Question: How do I turn one accelerated test into a ten-year retention temperature?

I am modelling a phase-change memory cell of the N-doped Ge₂Sb₂Te₅ kind. In my model data, half of a population of identical cells, all written to the amorphous state, have lost their data after 3600 s at 450 K. I assume a constant activation energy of 2.5 eV. At what constant temperature will half of them last ten years? And is there a model small enough to solve by hand in which the Arrhenius rule comes out without approximation?

Answer:

The temperature is 382.5 K, or 109 °C, and two states are enough to derive it.

Notation: T is absolute temperature, k is Boltzmann's constant and ln is the natural logarithm. Tr and tr are the test temperature and the failure time measured there. TL is the temperature at which the failure time equals the required lifetime tL. A year is 365.25 days, so ten years are tL = 3.16 × 10⁸ s.

THE TWO-STATE CELL

Each cell is either amorphous (A, data intact) or crystalline (C, data lost). It crystallises independently of the others, in one irreversible step A → C, with the rate

Γ(T) = ν exp(−Ea/(k·T)).

The prefactor ν and the energy Ea do not depend on temperature. At constant T the probability pA of still being amorphous obeys

dpA/dt = −Γ pA, with pA(0) = 1,

so pA(t) = exp(−Γt), and the lost fraction is 1 − exp(−Γt).

Call the population failed when the lost fraction reaches a chosen value φ, with 0 < φ < 1. Setting 1 − exp(−Γt) = φ gives the failure time

tf(T) = −ln(1 − φ)/Γ(T) = [−ln(1 − φ)/ν] exp(Ea/(k·T)).

The square bracket is the same at every temperature. Write this equation once for (TL, tL) and once for (Tr, tr), then divide:

tL/tr = exp[(Ea/k)(1/TL − 1/Tr)].

Taking the logarithm and solving for 1/TL gives

1/TL = 1/Tr + (k/Ea) ln(tL/tr).

Both ν and φ have cancelled. For tL > tr the logarithm is positive, so TL lies below Tr.

YOUR NUMBERS

ln(tL/tr) = 11.38
1/Tr = 0.002222 K⁻¹
(k/Ea) ln(tL/tr) = 3.923 × 10⁻⁴ K⁻¹
TL = 382.5 K

The rates tell the same story. With φ = 1/2, the test fixes Γ(Tr) = ln 2/tr = 1.93 × 10⁻⁴ s⁻¹. At TL the Arrhenius law lowers this to 2.20 × 10⁻⁹ s⁻¹, which equals ln 2/tL. Half the cells are therefore lost after ten years, as required.

These temperatures belong to the model, since they rest on the assumed Ea.

KEEP THE SAME FAILURE CRITERION

That φ cancels does not mean that TL is the same for every φ. It means that tr must be the time at which the same φ was reached in the test.

Suppose you tolerate a lost fraction of just 0.01. In this model the matching test time is

tr′ = tr ln(1 − 0.01)/ln(1/2) = 52.2 s.

Putting tr′ in place of tr gives a ten-year temperature of 362.3 K. The stricter criterion lowers the permitted temperature by 20.2 K.

Replacing tr by tr′ shortens the failure time by the same factor at every temperature, as the plot of tf against T shows for Ea = 2.5 eV. The curve for half of the cells lost runs from the test point up to the ten-year line, which it meets at 382.5 K. The curve for a lost fraction of 0.01 lies below it and meets that line at 362.3 K.

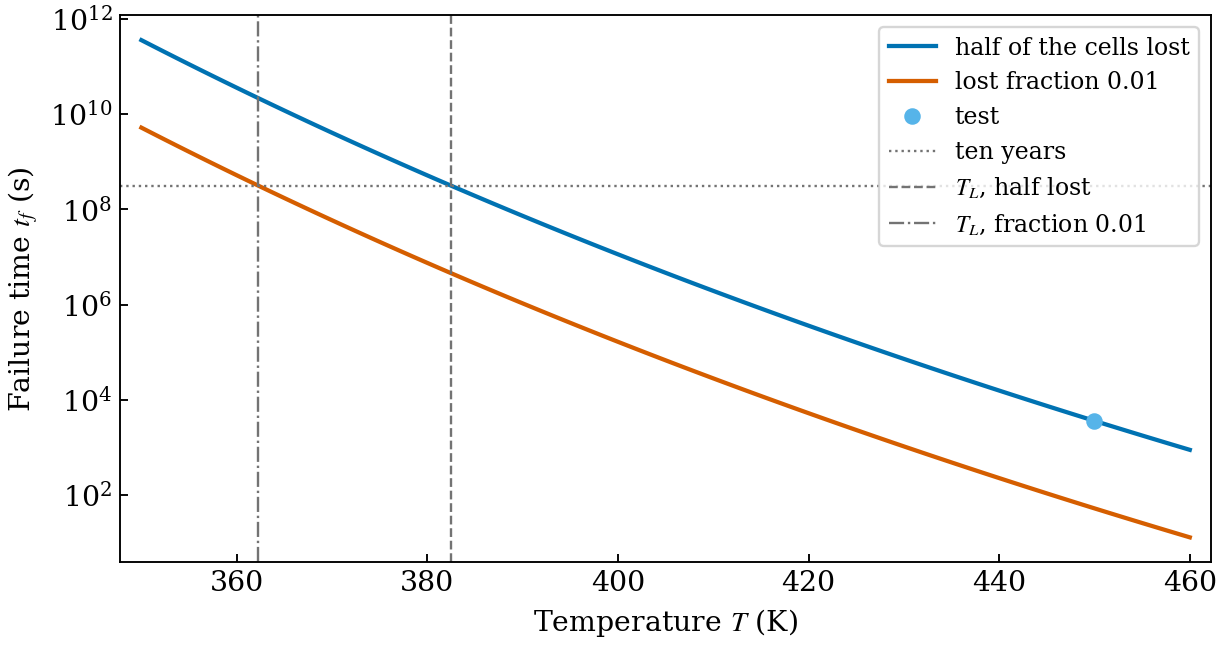

COMPARISON WITH THE GENERAL STATEMENT

A common Arrhenius factor is enough for the rule, and the number of states need not be two. Take any finite number of states and let every transition rate carry the same factor exp(−Ea/(k·T)). The vector p of state probabilities then obeys

dp/dt = exp(−Ea/(k·T)) M p,

where the matrix M does not depend on temperature. At constant T the solution is

p(t) = exp(θM) p(0), with θ = t exp(−Ea/(k·T)).

Time and temperature enter through θ alone. Start from the same p(0) at both temperatures, and define failure as the first moment when a fixed set of states holds the probability φ. If that moment is reached, it comes at one value θ*, whatever the temperature. Hence

tf(T) = θ* exp(Ea/(k·T)),

and dividing two such equations gives the same formula for TL. The two-state cell is the case θ* = −ln(1 − φ)/ν.

A three-state example shows what changes. Let a cell contain two independent grains, each crystallising at the rate Γ, and let its data be lost when both are crystalline. The states are zero, one or two crystalline grains. The lost fraction is now (1 − exp(−Γt))², so

θ* = −ln(1 − √φ)/ν.

For the same ν the failure times are longer than in the two-state cell, because √φ > φ. Their ratio between two temperatures is unchanged. If ν is instead chosen so that this cell also reaches φ = 1/2 after 3600 s at 450 K, its ten-year temperature is again 382.5 K.